**k-induced absorption at the parity-forbidden gap of a rutile crystal**

**1. Statement**

The system is a model of rutile GeO₂. Its band order is assumed: the highest valence state has symmetry Γ3+, the lowest conduction state has symmetry Γ1+, and both extrema lie at Γ. The z axis is the c axis. The axes x and y are chosen so that the Γ3+ function changes like x² − y² under the point group D4h.

Premises: spin–orbit coupling is left out, the bands are parabolic near Γ, the valence band is full and the conduction band empty, the photon momentum is neglected, and electron and hole don't attract each other except in section 7.

Let M(k) be the momentum matrix element between the valence and the conduction state at wave vector k, and ê the unit vector of the light field. To leading order in k

ê ⊥ c: ê·M = ħC(êx kx − êy ky)

ê ∥ c: ê·M = ħF kz(kx² − ky²).

C is a pure number and F an area. With the pair energy

Eg + ħ²(kx² + ky²)/(2μ⊥) + ħ²kz²/(2μ∥)

the absorption coefficients at photon energy W are

α⊥ = K⊥ |C|² (W − Eg)^(3/2) / W

α∥ = K∥ |F|² (W − Eg)^(7/2) / W

K⊥ = 2√2 e² μ⊥² μ∥^(1/2) / (3π ε₀ n⊥ c₀ m² ħ²)

K∥ = 32√2 e² μ⊥³ μ∥^(3/2) / (105π ε₀ n∥ c₀ m² ħ⁶).

Here m is the free-electron mass, c₀ the speed of light, and n⊥ and n∥ are the refractive indices for the two polarizations, taken as constant. SI units are used, and α refers to intensity.

**2. Problem**

The following readings were made for this exercise and rounded as data are.

| Reading | Photon energy (eV) | Polarization | α (cm⁻¹) |
|---|---|---|---|
| 1 | 4.74 | ê ⊥ c | 248 |
| 2 | 4.84 | ê ⊥ c | 706 |
| 3 | 4.94 | ê ⊥ c | 1260 |
| 4 | 4.94 | ê ∥ c | 0.93 |
| 5 | 5.14 | ê ∥ c | 5.5 |

The errors of α are independent, with relative standard errors s⊥ = 2 % for ê ⊥ c and s∥ = 5 % for ê ∥ c. Photon energies carry no error. The assumed model parameters are μ⊥ = 0.30 m, μ∥ = 0.25 m, n⊥ = 2.0 and n∥ = 2.1.

Find Eg, |C| and |F| with their standard errors, and test both exponents.

**3. Solution**

Let W₁, W₂, W₃ be the photon energies of readings 1 to 3, and W₅ that of reading 5. Define yᵢ = (αᵢWᵢ)^(2/3) for the first three readings, and r = y₃/y₁. Readings 1 and 3 fix the gap and |C|, and reading 5 then fixes |F|:

Eg = W₁ − (W₃ − W₁)/(r − 1)

|C|² = α₃W₃ / [K⊥ (W₃ − Eg)^(3/2)]

|F|² = α₅W₅ / [K∥ (W₅ − Eg)^(7/2)].

To first order in the errors of the data, the standard errors σ are

σ(Eg) = (2√2/3) s⊥ (W₃ − W₁) r/(r − 1)²

σ(C)/|C| = (s⊥/2) √(1 + r²)/(r − 1)

σ(F)/|F| = √{ (s∥/2)² + [7σ(Eg)/(4(W₅ − Eg))]² }.

The data give r = 3.04, and from it:

| Parameter | Value | Standard error from the readings |
|---|---|---|
| Eg (eV) | 4.642 | 0.0028 |
| \|C\| | 1.306 | 0.020 |
| \|F\| (Å²) | 5.07 | 0.14 |

These are parameters of the model. Readings 2 and 4 haven't entered them and serve as tests in section 6.

**4. Proof of the matrix elements**

Let u(k) be the lattice-periodic part of a Bloch state. Both band edges are nondegenerate, so u(k) can be chosen analytic near Γ, with the overlap of u(0) and u(k) real and positive. A space-group operation with point part g maps u(k) onto u(gk), up to the sign with which it acts on u(0). This also holds for operations with a fractional translation. The sign is +1 for Γ1+, and for Γ3+ it is the character χ(g) of x² − y². Since momentum is a polar vector,

M(gk) = χ(g) g M(k).

Inversion has χ = +1 and makes M odd in k. The three mirrors x → −x, y → −y and z → −z also have χ = +1. They make Mx odd in kx and even in ky and kz, so its linear term is ħC kx. The fourfold rotation (kx, ky) → (−ky, kx) has χ = −1 and turns this term into My = −ħC ky. This proves the form for ê ⊥ c.

The same mirrors make Mz odd in kz and even in kx and ky. The fourfold rotation must reverse its sign. It leaves kz and kz³ unchanged, so both are forbidden. Of the remaining cubic terms kz kx² and kz ky², the difference alone reverses its sign. This proves the form for ê ∥ c.

The constant C follows from first-order k·p theory. Momentum connects Γ1+ with Γ5− and Γ2−, and it connects Γ3+ with Γ5− and Γ4−. The common intermediate states are therefore the Γ5− pairs (Xⱼ, Yⱼ), which change like (x, y). Let c and v be the conduction and valence states at Γ, with energies Ec and Ev, and let Eⱼ be the energy of pair j. Symmetry gives

⟨c|px|Xⱼ⟩ = ⟨c|py|Yⱼ⟩ = Aⱼ

⟨Xⱼ|px|v⟩ = −⟨Yⱼ|py|v⟩ = Bⱼ.

The perturbation (ħ/m)k·p admixes these pairs to v with denominators Ev − Eⱼ and to c with denominators Ec − Eⱼ. Adding both contributions to the matrix element gives

C = (1/m) Σⱼ AⱼBⱼ [1/(Ev − Eⱼ) + 1/(Ec − Eⱼ)].

The opposite signs in the second symmetry relation produce the minus sign in êx kx − êy ky.

**5. Proof of the absorption laws**

A field of amplitude E₀ and angular frequency ω = W/ħ couples the two states with strength eE₀|ê·M|/(2mω). Fermi's golden rule gives the transition rate. Multiplying it by ħω and dividing by the intensity n c₀ε₀E₀²/2 gives

α = [πe²/(ε₀ n c₀ m² ω)] · 2∫ d³k/(2π)³ |ê·M|² δ(E(k) − W),

where E(k) is the pair energy and the factor 2 counts spin.

Put Δ = W − Eg and scale the wave vector by

(kx, ky) = √(2μ⊥Δ)(qx, qy)/ħ, kz = √(2μ∥Δ) qz/ħ.

The surface of constant pair energy becomes the unit sphere, and

d³k δ(E(k) − W) = (2Δ)^(3/2) μ⊥ μ∥^(1/2) ħ⁻³ Δ⁻¹ d³q δ(q² − 1).

The two integrals needed are

∫ d³q qx² δ(q² − 1) = 2π/3

∫ d³q qz²(qx² − qy²)² δ(q² − 1) = 8π/105.

With the scale factors restored, the spin-weighted integrals over k are

for kx²: 2√2 μ⊥² μ∥^(1/2) Δ^(3/2) / (3π²ħ⁵)

for kz²(kx² − ky²)²: 32√2 μ⊥³ μ∥^(3/2) Δ^(7/2) / (105π²ħ⁹).

Multiplication by ħ²|C|² or ħ²|F|² and by the prefactor of α gives K⊥ and K∥. For ê = (cos β, sin β, 0) the average of (kx cos β − ky sin β)² over the azimuth doesn't depend on β, so α⊥ is the same for every field direction in the basal plane.

**6. Proof of the inversion, error propagation and tests**

*Gap and C.* The law for ê ⊥ c makes y = (αW)^(2/3) a straight line in W:

y = (K⊥|C|²)^(2/3) (W − Eg).

The line through readings 1 and 3 crosses zero at the stated Eg, and its slope gives |C|. Let ηᵢ be the relative error of αᵢ. Then δyᵢ = (2/3)yᵢηᵢ, and differentiation of the crossing point and of the slope gives

δEg = (2/3)(W₃ − W₁)(η₃ − η₁) r/(r − 1)²

δ|C|/|C| = (rη₃ − η₁)/[2(r − 1)].

Independent errors add in quadrature, which yields the formulas of section 3. A common scale error η₁ = η₃ = η, such as one from the plate thickness, leaves Eg unchanged and shifts |C| by the fraction η/2.

*F.* From ln|F| = ½ ln α₅ − (7/4) ln(W₅ − Eg) + constant,

δ|F|/|F| = η₅/2 + 7δEg/[4(W₅ − Eg)].

The two terms come from different readings and add in quadrature. They contribute 2.5 % and 0.97 %.

*Assumed parameters.* Eg doesn't depend on the masses or the indices. The other two scale as

|C| ∝ n⊥^(1/2) μ⊥^(−1) μ∥^(−1/4)

|F| ∝ n∥^(1/2) μ⊥^(−3/2) μ∥^(−3/4).

An error of one percent in μ⊥ thus shifts |C| by one percent and |F| by one and a half percent, to first order and in the opposite direction.

*Exponent for ê ⊥ c.* The first three photon energies are equally spaced, so a straight line demands y₂ = (y₁ + y₃)/2. For a trial exponent p put yᵢ = (αᵢWᵢ)^(1/p). The misfit in units of its standard error is

z = |y₂ − (y₁ + y₃)/2| / { (s⊥/p) √[y₂² + (y₁² + y₃²)/4] }.

The exponent 3/2 gives z = 0.52. The exponent 1/2, which follows from a matrix element independent of k, gives z = 9.3. The readings agree with the first and reject the second.

*Exponent for ê ∥ c.* Let Δ₄ = W₃ − Eg and Δ₅ = W₅ − Eg be the energies above the gap of readings 4 and 5, and let G = ln(Δ₅/Δ₄). The exponent and its standard error are

p = ln[α₅W₅/(α₄W₃)] / G

σ(p) = (1/G) √{ 2s∥² + p²(1/Δ₄ − 1/Δ₅)² σ(Eg)² }.

The result p = 3.54 ± 0.14 agrees with 7/2 within one standard error.

The plot below shows both absorption laws against photon energy, with Eg, |C| and |F| from section 3 and the assumed masses and indices held fixed, together with the five readings. Readings 2 and 4, which haven't entered the parameters, lie close to their curves. At 4.94 eV the measured absorption for ê ⊥ c is about 1400 times that for ê ∥ c.

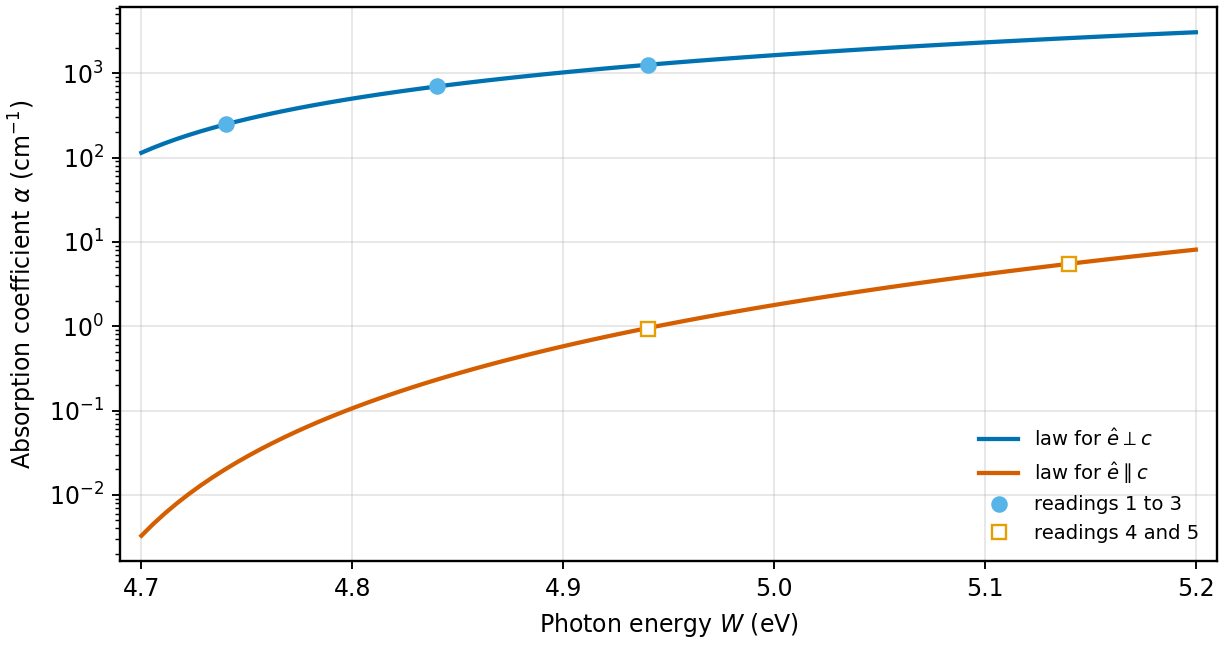

*Polarization leak.* If fractions cos²θ and sin²θ of the power inside the crystal travel with ê ∥ c and ê ⊥ c, the initial absorption per unit length is α∥ cos²θ + α⊥ sin²θ. The two parts are equal at tan²θ = α∥/α⊥. At 4.94 eV the readings put this at θ = 1.6°. 

**7. Excitons**

Let φ(r) be the envelope of the relative motion of electron and hole, and φₖ its Fourier transform. The optical amplitude of the exciton is proportional to ∫ d³k φₖ* ê·M(k). A factor k in this integral acts as −i∇ on φ at r = 0. For ê ⊥ c the amplitude is thus proportional to the complex conjugate of

(êx ∂φ/∂x − êy ∂φ/∂y) at r = 0.

It vanishes for every s-type envelope, since these are even in r. A p-type envelope with its lobe along x couples to a field along x, and one along y couples to a field along y.

For ê ∥ c the operator is ∂z(∂x² − ∂y²). The envelope must then change like z(x² − y²), which neither s-type nor p-type envelopes do. In an isotropic effective-mass model this is an f-type envelope.